# Inertia-limited closing time of an electrostatic membrane switch

## Problem

An aluminium membrane hangs above a fixed electrode in vacuum. The electrode carries a thin dielectric, on which the membrane lands. The membrane is modelled as a rigid plate that moves parallel to the electrode, with a lumped mass and a linear spring.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Side of the square plate | $a$ | 0.1 mm | given |
| Open gap, membrane to dielectric | $g$ | 1500 nm | given |
| Voltage step | $V$ | 80 V | given |
| Dielectric thickness | $d$ | 100 nm | given |
| Moving mass | $m$ | 3 × 10⁻¹¹ kg | assumed |
| Spring constant | $k$ | 10 N/m | assumed |
| Relative permittivity of the dielectric | $\varepsilon_r$ | 5 | assumed |

At $t=0$ the plate is at rest with its spring relaxed, and the full voltage $V$ appears across the electrodes and stays constant. There is no damping, fringe field or trapped charge.

1. Neglect the spring and the electrical thickness of the dielectric. Find the time $t_0$ in which the plate closes the gap $g$.
2. Find the time $t_f$ that follows if the force is frozen at its initial value.
3. Restore the spring. By what fraction does the closing time grow, and which voltage keeps this fraction at or below 0.01?
4. Restore the dielectric instead, without the spring. Find the closing time and the landing speed.

## Solution, as comments on its steps

The displacement $x$ runs from 0 (open) to $g$ (closed) and is positive towards the electrode. The plate area is $A=a^2$.

### Comment 1. "The force is $\varepsilon_0AV^2/[2(g-x)^2]$": where the factor 2 comes from

The capacitance is $C(x)=\varepsilon_0A/(g-x)$. When it grows by $dC$ at constant voltage, the charge grows by $V\,dC$ and the source delivers the work $V^2\,dC$. The field energy $CV^2/2$ takes up half of this. With no dissipation, the other half is work on the plate:

$$F\,dx=\tfrac12V^2\,dC,\qquad F(x)=\frac{\varepsilon_0AV^2}{2(g-x)^2}.$$

The initial force is $F(0)=\varepsilon_0AV^2/(2g^2)$ = 1.26 × 10⁻⁴ N. It gives the initial acceleration $b=F(0)/m$ = 4.20 × 10⁶ m/s².

### Comment 2. "Energy conservation gives the speed": which energy

The field energy increases while the plate gains speed, so the sum of kinetic and field energy is not conserved. The source work belongs in the balance. Integrating Newton's law over $x$ takes care of this:

$$m\ddot x=\frac{\varepsilon_0AV^2}{2(g-x)^2}
\quad\Rightarrow\quad
\frac{m\dot x^2}{2}=\frac{\varepsilon_0AV^2}{2}\left(\frac1{g-x}-\frac1g\right).$$

The right side equals $\tfrac12V^2[C(x)-C(0)]$, which is the plate's half of the source work. The acceleration is positive throughout, so the positive root applies:

$$\dot x=\sqrt{\frac{\varepsilon_0AV^2}{mg}\,\frac{x}{g-x}}.$$

### Comment 3. "Separate and integrate": the start from rest

At $x=0$ the speed vanishes, and the first-order equation also admits the solution $x=0$ for all times. Newton's law excludes it, because the acceleration at $x=0$ is $b$ and not zero. The plate leaves as $x\approx bt^2/2$.

With $u=x/g$ and the time scale

$$\tau=\sqrt{\frac{mg^3}{\varepsilon_0AV^2}}=\sqrt{\frac{g}{2b}},$$

the closing time is

$$t_0=\tau\int_0^1\sqrt{\frac{1-u}{u}}\,du.$$

The integrand diverges as $u^{-1/2}$ at the start, which is integrable. The substitution $u=\sin^2\theta$ removes the divergence:

$$\int_0^1\sqrt{\frac{1-u}{u}}\,du=\int_0^{\pi/2}2\cos^2\theta\,d\theta=\frac{\pi}{2}.$$

Hence

$$\boxed{t_0=\frac{\pi}{2}\sqrt{\frac{mg^3}{\varepsilon_0AV^2}}}$$

In $\tau=\sqrt{g/(2b)}$ the units are $\sqrt{\mathrm{m}/(\mathrm{m\,s^{-2}})}=\mathrm{s}$. The data give $\tau$ = 423 ns and **$t_0$ = 664.0 ns**.

### Comment 4. "The speed diverges at contact": why the time stays finite

As $x\to g$, the speed grows as $(g-x)^{-1/2}$. The time per unit distance is its reciprocal and tends to zero, so the end of the path adds no divergence to the integral.

The same substitution gives the whole motion in parametric form:

$$x=g\sin^2\theta,\qquad t=\tau(\theta+\sin\theta\cos\theta),\qquad 0\le\theta<\frac{\pi}{2}.$$

Half the gap is crossed at $\theta=\pi/4$, when $t=\tau(\pi/4+1/2)$. As a fraction of $t_0$ this is $1/2+1/\pi$ = 0.818. The first half of the path thus takes more time than the second.

### Comment 5. "$t_0$ is proportional to $V_{PI}/(\omega_0V)$": a pull-in voltage without a spring

The pull-in voltage $V_{PI}$ is the largest voltage with a static equilibrium. Balance of spring and electrostatic force requires

$$V^2=\frac{2kx(g-x)^2}{\varepsilon_0A}.$$

The derivative of $x(g-x)^2$ is $(g-x)(g-3x)$, so the maximum lies at $x=g/3$:

$$V_{PI}^2=\frac{8kg^3}{27\varepsilon_0A}.$$

With $\omega_0=\sqrt{k/m}$, the spring constant cancels from the quotient:

$$\frac{V_{PI}}{\omega_0}=\sqrt{\frac{8mg^3}{27\varepsilon_0A}}.$$

Therefore

$$t_0=\frac{\pi}{2}\sqrt{\frac{27}{8}}\,\frac{V_{PI}}{\omega_0V},$$

where the numerical prefactor is 2.89. The two spring-dependent quantities enter as a ratio that does not depend on the spring.

For the model switch, $V_{PI}$ = 10.6 V and $\omega_0$ = 5.77 × 10⁵ s⁻¹. The overdrive is $r=V/V_{PI}$ = 7.53. Since $V_{PI}/V$ is a pure number and $1/\omega_0$ is a time, the result is again a time: 664.0 ns.

### Comment 6. "Take the initial force as constant": the size and sign of the error

A constant acceleration $b$ closes the gap after

$$t_f=\sqrt{\frac{2g}{b}}=2\tau=2\sqrt{\frac{27}{8}}\,\frac{V_{PI}}{\omega_0V},$$

with the prefactor 3.67. The data give **$t_f$ = 845.4 ns**.

The ratio is $t_f/t_0=4/\pi$ = 1.27, independent of mass, area, gap and voltage. Its sign follows from the force law: at every $x>0$ the true force exceeds $F(0)$. The true speed is then larger at each position, and the true time is shorter.

### Comment 7. "At high overdrive the spring can be dropped": how high

The spring stores $kx^2/2$, which is subtracted from the kinetic energy of comment 2. In terms of $u=x/g$ and $r=V/V_{PI}$ the energy balance becomes

$$\dot u^2=\omega_0^2\left[\frac{8r^2}{27}\,\frac{u}{1-u}-u^2\right].$$

The plate reaches the electrode if the bracket stays positive for $0<u<1$, that is, if $8r^2/27>u(1-u)$ there. The largest value of $u(1-u)$ is $1/4$, so the condition is $r^2>27/32$. Define

$$q=\frac{27}{32r^2}<1.$$

With $u=\sin^2\theta$, the closing time $t_s$ with spring satisfies

$$\frac{t_s}{t_0}=\frac{2}{\pi}\int_0^{\pi/2}\frac{2\cos^2\theta\,d\theta}{\sqrt{1-q\sin^2 2\theta}}.$$

The root is unchanged under $\theta\to\pi/2-\theta$, while $\cos^2\theta$ becomes $\sin^2\theta$. Averaging the two forms replaces $2\cos^2\theta$ by 1. Setting $\varphi=2\theta$ then gives

$$\frac{t_s}{t_0}=\frac{2}{\pi}K(q),\qquad K(q)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-q\sin^2\varphi}}.$$

Here $K$ is the complete elliptic integral of the first kind, written as a function of the parameter $q$, the square of the modulus. Expanding the root for small $q$ yields

$$\frac{t_s}{t_0}=1+\frac{q}{4}+O(q^2)=1+\frac{27}{128}\left(\frac{V_{PI}}{V}\right)^2+O\!\left(\frac{V_{PI}^4}{V^4}\right).$$

The first correction is quadratic in $V_{PI}/V$. For the model switch $q$ = 0.0149, and the full integral gives **$t_s$ = 666.5 ns**. The fractional increase is **0.00375**.

Because $K$ increases with $q$, the fractional increase falls as the voltage rises. It equals 0.01 when

$$\frac{2}{\pi}K\!\left(\frac{27}{32r^2}\right)-1$$

has that value. The root is $r$ = 4.64, or **$V$ = 49.4 V**. This voltage or any higher one meets the requirement, and the applied 80 V does so.

The closing time $t_s$ lies well above $t_0$ at low voltage and merges with it as the voltage rises, whereas $t_f$ stays above $t_0$ by the same factor throughout. The three times are plotted against the voltage step on logarithmic axes, without the dielectric, for a plate side of 0.1 mm, a gap of 1500 nm, a mass of 3 × 10⁻¹¹ kg and, in $t_s$, a spring constant of 10 N/m. The vertical line marks 49.4 V, where the fractional increase due to the spring has fallen to 0.01.

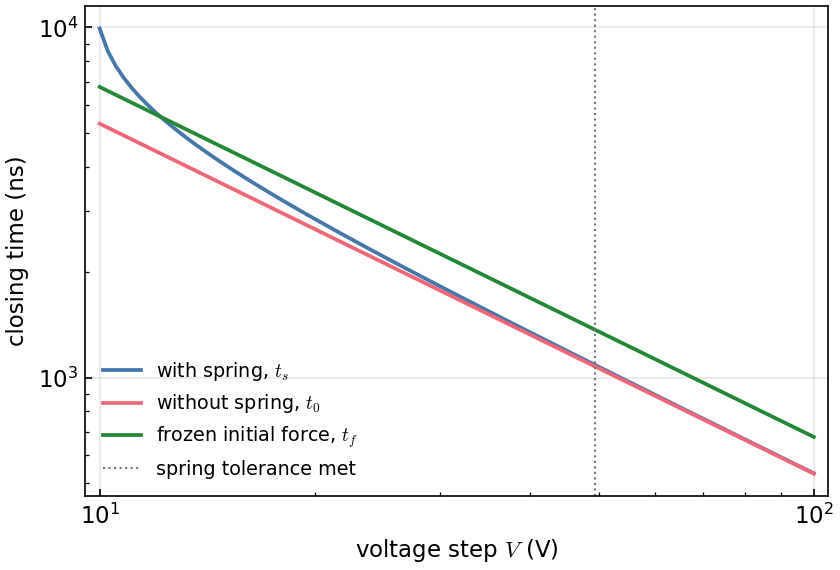

### Comment 8. "The plate closes its full gap": the place of the dielectric

The open gap and the dielectric are capacitors in series. The dielectric acts as an additional vacuum gap $\delta=d/\varepsilon_r$ = 20 nm:

$$C(x)=\frac{\varepsilon_0A}{G-x},\qquad G=g+\delta.$$

The electrical gap now starts at $G$ = 1520 nm, but the motion stops at $x=g$, where $\delta$ remains. In the integral of comment 3, $g$ is replaced by $G$, and the upper limit becomes $u=g/G=1-s$ with $s=\delta/G$. The corresponding angle is $\theta=\arccos\sqrt s$, so

$$t_d=\sqrt{\frac{mG^3}{\varepsilon_0AV^2}}\left[\arccos\sqrt{s}+\sqrt{s(1-s)}\right].$$

The data give **$t_d$ = 676.9 ns**. This is longer than $t_0$, although the motion stops before the electrical gap vanishes. The reason is that the dielectric lowers the force at every position $x$.

For a thin dielectric the bracket differs from $\pi/2$ by a term of order $s^{3/2}$, whereas $G^{3/2}$ changes in first order. Hence

$$\frac{t_d}{t_0}=1+\frac{3\delta}{2g}+O\!\left[(\delta/g)^{3/2}\right].$$

The remaining gap $\delta$ also makes the landing speed finite:

$$v_d=\sqrt{\frac{\varepsilon_0AV^2}{m}\left(\frac1\delta-\frac1G\right)}.$$

The factor $\varepsilon_0AV^2/m$ has the unit $\mathrm{m^3\,s^{-2}}$ and the bracket has the unit $\mathrm{m^{-1}}$, so the root is a speed: **$v_d$ = 30.5 m/s**. In the limit $\delta\to0$ it diverges as $\delta^{-1/2}$, while $t_d$ tends to the finite time $t_0$.

### Results for the model switch

| Model | Closing time in ns |
|---|---|
| Inertia and position-dependent force, $t_0$ | 664.0 |
| Force frozen at its initial value, $t_f$ | 845.4 |
| Position-dependent force with spring, $t_s$ | 666.5 |
| Position-dependent force with dielectric, $t_d$ | 676.9 |